# How thick must the high-mobility layer be?

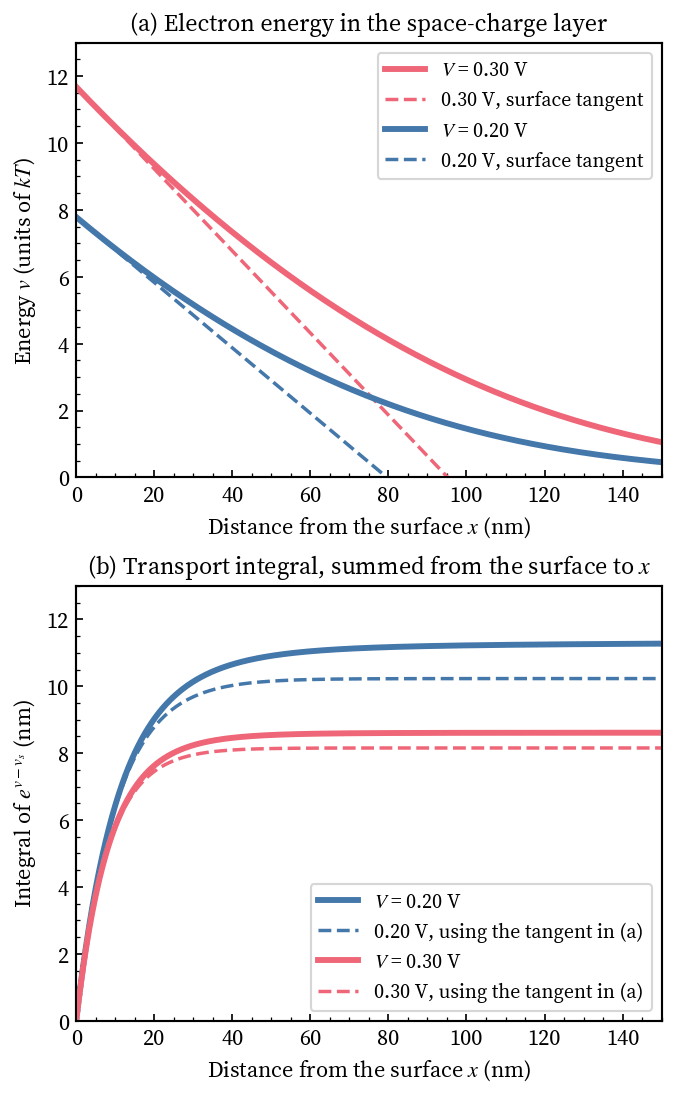

**Need.** An n-type electrode in depletion gets a high-mobility surface layer on a substrate with half the electron diffusion coefficient. Doping, permittivity and band edges match. At band bendings $V$ of 0.20 and 0.30 V, at least 90% of the transport integral over the first 150 nm must lie inside the layer. How thick should it be?

**What the integral measures.** Electrons diffuse to the surface against the energy $v$, which reaches $v_s$ there. In this drift-diffusion model, each nanometre resists their supply in proportion to $e^{v-v_s}/D$, where $D$ is the local diffusion coefficient. Panel (b) adds up the weights $e^{v-v_s}$, so it shows where a high $D$ helps most.

**Choice.** The solid blue curve ends near 11.3 nm, so the layer must reach the depth where it passes 10.2 nm. Find that depth, then repeat the reading for solid salmon. Salmon starts higher in (a) but falls more steeply, so its weight fades sooner and blue sets the thickness.

Choose **40 nm**. Blue has then reached about 10.7 nm, leaving 0.6 nm, or about 5% of the total, in the substrate: roughly half the allowance. In depth, the margin is about 10 nm. Halving $D$ makes this remainder count twice, so the resistance of the first 150 nm is only about 5% higher than if the good layer filled all of it.

**Why so thin a layer is enough.** Follow solid blue in (a) to 40 nm. The electron energy is still well above zero, but it has dropped by about $3.3\,kT$ from the surface. A nanometre here counts only $e^{-3.3} \approx 4\%$ as much as one at the surface.

**Check the shortcut.** Applying the 90% rule to the dashed blue curve gives 24 nm. At that depth solid blue holds only about 85% of its total, because the true energy bends away above its tangent.

Keep the spare depth: the mean free path, about 6 nm for a mobility of 100 cm²/(V s), makes the diffusion picture approximate on this scale.